# Canonical typicality

## 1. Premises and conventions

A system $S$ and a bath $B$ have Hilbert spaces of finite dimensions $d_S$ and $d_B$. We make three premises.

1. A constraint confines the joint state to a subspace $\mathcal H_R$ of $\mathcal H_S\otimes\mathcal H_B$, with dimension $d_R\ge2$ and projector $P$.
2. The joint state is pure: $|\psi\rangle=\sum_a c_a|a\rangle$ in an orthonormal basis of $\mathcal H_R$.
3. The state is Haar random: its coefficients are uniformly distributed on the sphere $\sum_a|c_a|^2=1$. The symbol $\mathbb E$ denotes the average over this distribution.

The reduced state of the system is $\rho_S=\mathrm{Tr}_B|\psi\rangle\langle\psi|$. We compare it with the equal mixture $P/d_R$ of all allowed states, whose reduced states are

$$\Omega_S=\frac{\mathrm{Tr}_BP}{d_R},\qquad \Omega_B=\frac{\mathrm{Tr}_SP}{d_R}.$$

The effective dimension of the bath is defined as $d_B^{\rm eff}=1/\mathrm{Tr}\,\Omega_B^2$. If $\Omega_B$ is spread equally over some number of orthogonal states, $d_B^{\rm eff}$ equals that number.

States are compared by the trace distance

$$D(\rho,\sigma)=\tfrac12\|\rho-\sigma\|_1,$$

where $\|X\|_1$ is the sum of the absolute eigenvalues of a Hermitian operator $X$. We use three standard properties: $D$ obeys the triangle inequality, it does not increase under a partial trace, and the probabilities of any measurement outcome in the two states differ by at most $D$. A small $D(\rho_S,\Omega_S)$ therefore means that a measurement on $S$ can hardly tell the pure state from the mixture.

## 2. Moments of a random state

> **Predict.** We shall reach $D$ through the average of $\mathrm{Tr}(\rho_S-\Omega_S)^2$. Which moments of the coefficients $c_a$ does that require?

The matrix $\rho_S$ is quadratic in the coefficients, so we need their second and fourth moments. To find them, take $d_R$ independent complex Gaussian variables $z_a$, each with density $e^{-|z_a|^2}/\pi$. Their joint density depends on the vector $z$ through its length $r$ alone. Hence $z=rc$, where $c$ is uniform on the unit sphere and independent of $r$.

In polar coordinates $t=r^2$ has the density $t^{d_R-1}e^{-t}/(d_R-1)!$, which gives

$$\mathbb E\,r^2=d_R,\qquad \mathbb E\,r^4=d_R(d_R+1).$$

By Wick's theorem, a moment of these Gaussian variables is the sum over all pairings of each $z$ with a $z^*$, every pair contributing a Kronecker delta. Dividing by the moments of $r$ leaves

$$\mathbb E\,c_ac_{a'}^*=\frac{\delta_{aa'}}{d_R},\qquad 
\mathbb E\,c_ac_bc_{a'}^*c_{b'}^*=\frac{\delta_{aa'}\delta_{bb'}+\delta_{ab'}\delta_{ba'}}{d_R(d_R+1)}.$$

The first relation says that $\mathbb E\,|\psi\rangle\langle\psi|=P/d_R$. Its partial trace is

$$\mathbb E\,\rho_S=\Omega_S. \tag{1}$$

For the second relation, take two copies of the whole Hilbert space and let $F$ swap them: $F|a\rangle|b\rangle=|b\rangle|a\rangle$. The two products of deltas are the matrix elements of the identity and of $F$ within $\mathcal H_R\otimes\mathcal H_R$, so

$$\mathbb E\big[|\psi\rangle\langle\psi|\otimes|\psi\rangle\langle\psi|\big]=\frac{(P\otimes P)(1+F)}{d_R(d_R+1)}. \tag{2}$$

> **Predict.** Does (1) already show that an individual $\rho_S$ is close to $\Omega_S$?

It does not. Take $d_B=1$ and $\mathcal H_R=\mathcal H_S$. Then every $\rho_S$ is pure, while $\Omega_S$ is the identity divided by $d_S$. Their difference has one eigenvalue $1-1/d_S$ and $d_S-1$ eigenvalues $-1/d_S$, so $D=1-1/d_S$ for every state. We must calculate the spread about the mean.

## 3. The mean square deviation

The swap turns a product of operators into an expression on two copies. For operators $X$ and $Y$ on one space,

$$\mathrm{Tr}[(X\otimes Y)F]=\sum_{i,j}X_{ij}Y_{ji}=\mathrm{Tr}(XY).$$

The full swap factorises as $F=F_SF_B$, where $F_S$ swaps the two systems and $F_B$ the two baths. These factors commute, and each squares to the identity. Tracing out both baths first and then applying the swap identity to $S$ shows that

$$\mathrm{Tr}\,\rho_S^2=\mathrm{Tr}\big[(|\psi\rangle\langle\psi|\otimes|\psi\rangle\langle\psi|)F_S\big].$$

> **Predict.** Inserting (2) produces two terms. The term with the identity is proportional to $\mathrm{Tr}\,\Omega_S^2$. What does the term with $F$ become?

Since $FF_S=F_B$, the second term swaps the baths and is proportional to $\mathrm{Tr}\,\Omega_B^2$. In detail,

$$\mathrm{Tr}[(P\otimes P)F_S]=d_R^2\,\mathrm{Tr}\,\Omega_S^2,\qquad 
\mathrm{Tr}[(P\otimes P)F_B]=d_R^2\,\mathrm{Tr}\,\Omega_B^2,$$

and therefore

$$\mathbb E\,\mathrm{Tr}\,\rho_S^2=\frac{d_R}{d_R+1}\left(\mathrm{Tr}\,\Omega_S^2+\mathrm{Tr}\,\Omega_B^2\right).$$

Now expand $\mathrm{Tr}(\rho_S-\Omega_S)^2$. By (1) its cross term averages to $-2\,\mathrm{Tr}\,\Omega_S^2$, so the whole averages to $\mathbb E\,\mathrm{Tr}\,\rho_S^2-\mathrm{Tr}\,\Omega_S^2$. This gives

$$\mathbb E\,\mathrm{Tr}(\rho_S-\Omega_S)^2=\frac{d_R\,\mathrm{Tr}\,\Omega_B^2-\mathrm{Tr}\,\Omega_S^2}{d_R+1}\le\frac1{d_B^{\rm eff}}. \tag{3}$$

The inequality drops the negative term and uses $d_R/(d_R+1)<1$.

## 4. The mean trace distance

> **Predict.** Equation (3) controls the sum of the squared eigenvalues of $\rho_S-\Omega_S$. What factor appears when we pass to the sum of their absolute values?

The factor is $\sqrt{d_S}$. There are $d_S$ eigenvalues $\lambda_i$, and the Cauchy–Schwarz inequality gives

$$\sum_i|\lambda_i|\le\sqrt{d_S}\,\Big(\sum_i\lambda_i^2\Big)^{1/2}.$$

The square root is concave, so by Jensen's inequality the average of the root is at most the root of the average. With (3) and the factor $1/2$ in the definition of $D$, we obtain $\mathbb E\,D(\rho_S,\Omega_S)\le\frac12\sqrt{d_S/d_B^{\rm eff}}$.

> **Predict.** Can $d_B^{\rm eff}$ be small when $d_R$ is much larger than $d_S$? Try to bound the eigenvalues of $\Omega_B$.

Let $|v\rangle$ be a unit vector of the bath and $|i\rangle$ an orthonormal basis of the system. The expectation value of a projector is at most 1, so

$$\langle v|\Omega_B|v\rangle=\frac1{d_R}\sum_{i=1}^{d_S}\langle i,v|P|i,v\rangle\le\frac{d_S}{d_R}.$$

Every eigenvalue $\omega_j$ of $\Omega_B$ obeys this bound, and the eigenvalues sum to 1. Thus $\sum_j\omega_j^2\le d_S/d_R$, which means $d_B^{\rm eff}\ge d_R/d_S$. Our first result is

$$\boxed{\mathbb E\,D(\rho_S,\Omega_S)\le\frac12\sqrt{\frac{d_S}{d_B^{\rm eff}}}\le\frac12\sqrt{\frac{d_S^2}{d_R}}} \tag{4}$$

The mean distance is therefore small whenever $d_R\gg d_S^2$.

## 5. Large deviations are exponentially rare

We use Levy's lemma in the following form. Let a point $x$ be uniformly distributed on the unit sphere in $\mathbb R^\nu$, with $\nu\ge3$. Let a real function $f$ satisfy $|f(x)-f(y)|\le\eta\|x-y\|$ for all points of the sphere, with the Euclidean norm and a Lipschitz constant $\eta$. Then, for every $\epsilon>0$,

$$\mathrm{Prob}\,[f\ge\mathbb Ef+\epsilon]\le\exp\left[-\frac{(\nu-2)\epsilon^2}{2\eta^2}\right].$$

> **Predict.** Take $f(\psi)=D(\rho_S,\Omega_S)$. What is $\nu$, and does $\eta$ have to grow with the size of the bath?

The real and imaginary parts of the coefficients give $\nu=2d_R$. To find $\eta$, take two unit vectors $\psi$ and $\phi$ with reduced states $\rho_S$ and $\sigma_S$. The triangle inequality, followed by the partial-trace property, gives

$$|f(\psi)-f(\phi)|\le D(\rho_S,\sigma_S)\le D\big(|\psi\rangle\langle\psi|,|\phi\rangle\langle\phi|\big).$$

Write $\chi=\langle\psi|\phi\rangle$. The difference of the two projectors is traceless and has rank at most 2, and its square has trace $2(1-|\chi|^2)$. Its two possible nonzero eigenvalues are thus $\pm\sqrt{1-|\chi|^2}$, and the last distance equals $\sqrt{1-|\chi|^2}$. Furthermore,

$$1-|\chi|^2\le2(1-|\chi|)\le2(1-\mathrm{Re}\,\chi)=\|\psi-\phi\|^2.$$

Hence $\eta=1$ serves for a bath of any size. Replacing $\mathbb Ef$ by its upper bound (4) raises the threshold and cannot increase the probability of reaching it. Our second result is

$$\boxed{\mathrm{Prob}\left[D(\rho_S,\Omega_S)\ge\frac12\sqrt{\frac{d_S}{d_B^{\rm eff}}}+\epsilon\right]\le e^{-(d_R-1)\epsilon^2}} \tag{5}$$

For the choice $\epsilon=d_R^{-1/3}$ at fixed $d_S$, both the threshold and the probability tend to zero as $d_R$ grows. This is canonical typicality: nearly every pure state in a large subspace gives a small subsystem nearly the same state $\Omega_S$. Results (4) and (5) rest on premises 1 to 3 and hold for any such subspace.

## 6. An energy shell gives the Gibbs state

Let the Hamiltonian be $H=H_S+H_B+V$, where $H_S$ has eigenvectors $|i\rangle$ and energies $0\le e_i\le W$. We add two premises.

4. The subspace $\mathcal H_R$ is an energy shell, spanned by the eigenvectors of $H$ with energies in $(E-\delta E,E]$.
5. The coupling is weak in the following sense. If $P_0$ is the projector on the same energy window for $V=0$, with rank $d_0>0$, then $\xi=D(P/d_R,P_0/d_0)$ is much less than 1.

Put $\Omega_S^0=\mathrm{Tr}_BP_0/d_0$. The partial-trace property gives $D(\Omega_S,\Omega_S^0)\le\xi$.

> **Predict.** Let $g_B(E)$ count the eigenstates of $H_B$ in $(E-\delta E,E]$. What weight does $\Omega_S^0$ give to the state $|i\rangle$?

The uncoupled shell has a basis of products of energy eigenstates. The state $|i\rangle$ appears in it once for every bath state in the window shifted down by $e_i$. Tracing out the bath counts these partners:

$$\Omega_S^0=\sum_ip_i|i\rangle\langle i|,\qquad p_i=\frac{g_B(E-e_i)}{d_0}. \tag{6}$$

To expand this count we need one more premise.

6. The values $\ln g_B(E-e_i)$ are interpolated by a twice continuously differentiable function, also written $\ln g_B$, whose second derivative is at most $\kappa$ in magnitude on $[E-W,E]$.

Define the inverse temperature and the Gibbs state by

$$\beta=\frac1{k_{\rm B}T}=\frac{d\ln g_B}{dE},\qquad 
\gamma_S=\sum_iq_i|i\rangle\langle i|,\qquad q_i=\frac{e^{-\beta e_i}}{\sum_je^{-\beta e_j}},$$

with the derivative taken at the shell energy $E$.

> **Predict.** If $\ln g_B$ were linear, (6) would give $p_i=q_i$. Which combination of $\kappa$ and $W$ bounds the difference when it is curved?

The combination is $w=\kappa W^2/2$. To prove this, write

$$\ln g_B(E-e)=\ln g_B(E)-\beta e+u(e).$$

The remainder has $u'(0)=0$ and $|u''|\le\kappa$, so $|u'(e)|\le\kappa e$. Integration shows that any two values of $u$ on $[0,W]$ differ by at most $w$. Consequently

$$p_i=\frac{q_i\,e^{u(e_i)}}{\sum_jq_j\,e^{u(e_j)}}\ge q_i\,e^{-w}.$$

Both states are diagonal and have unit trace, so the positive and negative differences $q_i-p_i$ contribute equally to the trace norm. Therefore

$$D(\Omega_S^0,\gamma_S)=\sum_{q_i>p_i}(q_i-p_i)\le1-e^{-w}\le w. \tag{7}$$

Apply the triangle inequality along the chain $\rho_S$, $\Omega_S$, $\Omega_S^0$, $\gamma_S$. Under premises 1 to 6, with probability at least $1-e^{-(d_R-1)\epsilon^2}$,

$$\boxed{D(\rho_S,\gamma_S)\le\frac12\sqrt{\frac{d_S}{d_B^{\rm eff}}}+\epsilon+\xi+\frac{\kappa W^2}2} \tag{8}$$

The first two terms bound the effect of choosing one pure state, the third that of the coupling, and the fourth that of the variation of the bath temperature with energy.

## 7. Illustration: $k$ spins out of $N$ at fixed magnetisation

Take a model paramagnet of $N$ noninteracting spins $1/2$ in a field $B_0$. A spin has energy 0 when its moment points along the field. It is excited, with energy $\Delta=g_s\mu_{\rm B}B_0$, when its moment points against the field. With $M$ excited spins the total moment is $(N-2M)g_s\mu_{\rm B}/2$ and the energy is $E=M\Delta$.

Fixing the magnetisation therefore selects an energy shell, with $\delta E<\Delta$ and $\xi=0$. The system consists of $k$ chosen spins and the bath of the other $n=N-k$. We require $M>k$ and $n>2M$. The dimensions are

$$d_S=2^k,\qquad d_R=\binom NM.$$

> **Predict.** One configuration of the system has $s$ excited spins. How many bath configurations go with it? How many system configurations go with one of those?

The bath must hold $M-s$ excitations, which it can do in $\binom n{M-s}$ ways. Each of these bath configurations pairs with $\binom ks$ system configurations and so has the eigenvalue $\binom ks/d_R$ in $\Omega_B$. The weight of one system configuration and the effective dimension follow:

$$p_s=\frac1{d_R}\binom n{M-s},\qquad 
\frac1{d_B^{\rm eff}}=\frac1{d_R^2}\sum_{s=0}^k\binom n{M-s}\binom ks^2.$$

For the temperature, interpolate $g_B(m\Delta)=\binom nm$ with gamma functions:

$$\ln g_B(m\Delta)=\ln\Gamma(n+1)-\ln\Gamma(m+1)-\ln\Gamma(n-m+1).$$

The digamma function $\Psi=(\ln\Gamma)'$ obeys $\Psi(x+1)=\Psi(x)+1/x$. Differentiating at $m=M$ thus gives

$$\beta\Delta=\Psi(n-M+1)-\Psi(M+1)=\sum_{j=M+1}^{n-M}\frac1j,\qquad 
q_s=\frac{e^{-s\beta\Delta}}{(1+e^{-\beta\Delta})^k}.$$

The second derivative with respect to $m$ has magnitude $\Psi'(m+1)+\Psi'(n-m+1)$. Comparison of the sum with an integral gives $\Psi'(x+1)=\sum_{j\ge1}(x+j)^{-2}<1/x$. Since $M-k\le m\le M$ and $W=k\Delta$, we may use

$$w=\frac{k^2}2\left(\frac1{M-k}+\frac1{n-M}\right).$$

At fixed $k$ and $M/N$, this bound falls as $1/N$. The bound (4) falls exponentially with $N$, because $\binom NM\ge(N/M)^M$.

Now take $N$ = 100, $M$ = 25 and $k$ = 3, in a field of 1 T, with an assumed $g_s$ = 2. The model has $\Delta$ = 0.116 meV and $\beta\Delta$ = 1.045, so its temperature is 1.29 K. The weights per configuration are:

| $s$ | Configurations | Shell weight $p_s$ | Gibbs weight $q_s$ |
|---|---|---|---|
| 0 | 1 | 0.4176 | 0.4049 |
| 1 | 3 | 0.1430 | 0.1424 |
| 2 | 3 | 0.0464 | 0.0501 |
| 3 | 1 | 0.0142 | 0.0176 |

> **Predict.** Which is larger here: the distance from a typical $\rho_S$ to $\Omega_S$, or the distance from $\Omega_S$ to the Gibbs state?

The dimensions are $d_S=8$, $d_R$ = 2.43 × 10²³ and $d_B^{\rm eff}$ = 1.14 × 10²³. The two bounds on the mean distance in (4) are 4.20 × 10⁻¹² and 8.12 × 10⁻¹². With $\epsilon$ = 2 × 10⁻¹¹, equation (5) says that $D(\rho_S,\Omega_S)$ reaches 2.42 × 10⁻¹¹ with a probability of at most 7.41 × 10⁻⁴³.

The table, in contrast, gives

$$D(\Omega_S,\gamma_S)=\frac12\sum_{s=0}^k\binom ks|p_s-q_s|,$$

which equals 0.0145 and lies below the bound $w$ = 0.267 from (7). This distance exceeds the threshold just found by more than eight orders of magnitude. For a typical state of this paramagnet, the departure from the Gibbs state is therefore set by the curvature of $\ln g_B$.

The comparison of the two distances extends to other sizes: the figure follows it as $N$ varies at fixed $k$ = 3 and $M/N=1/4$, with the binomial coefficients interpolated by gamma functions. The first bound in (4) on the mean of $D(\rho_S,\Omega_S)$ falls exponentially, almost a straight line on the logarithmic axis, whereas $D(\Omega_S,\gamma_S)$ and its bound $w$ fall only roughly as $1/N$. As the paramagnet grows, a typical $\rho_S$ thus approaches $\Omega_S$ much faster than $\Omega_S$ approaches the Gibbs state.

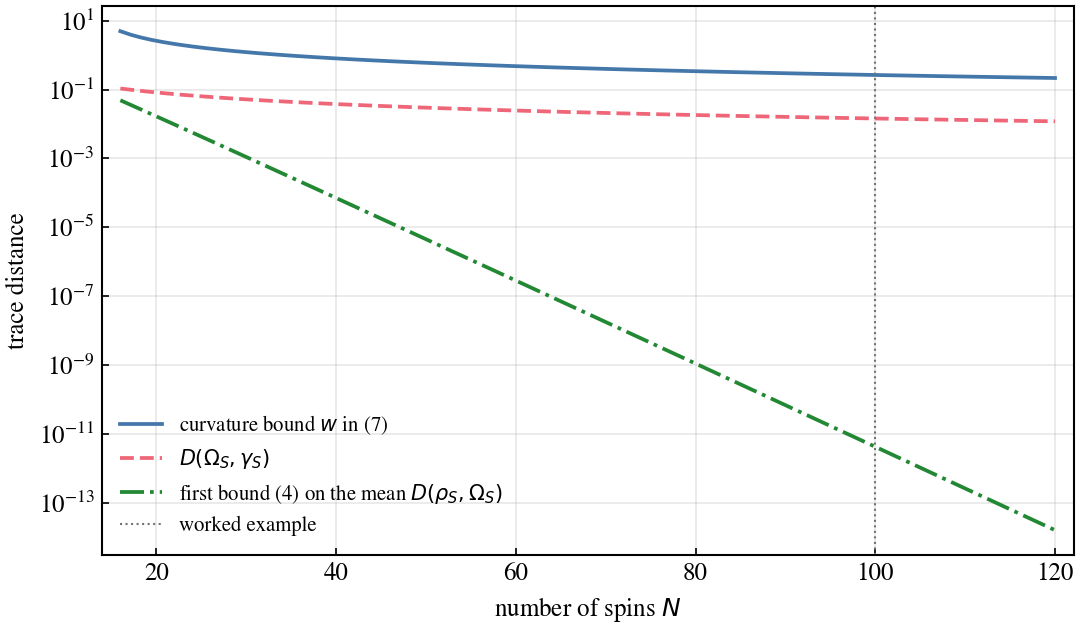

> **Predict.** Does every state with this magnetisation give a $\rho_S$ close to $\Omega_S$?

No. Take a single configuration of all the spins in which the $k$ chosen ones are unexcited. Its $\rho_S$ is pure, and $\rho_S-\Omega_S$ has one positive eigenvalue, $1-p_0$. The distance is then $D(\rho_S,\Omega_S)=1-p_0$ = 0.582. This state belongs to the exceptional set in (5), whose total Haar probability is at most 7.41 × 10⁻⁴³.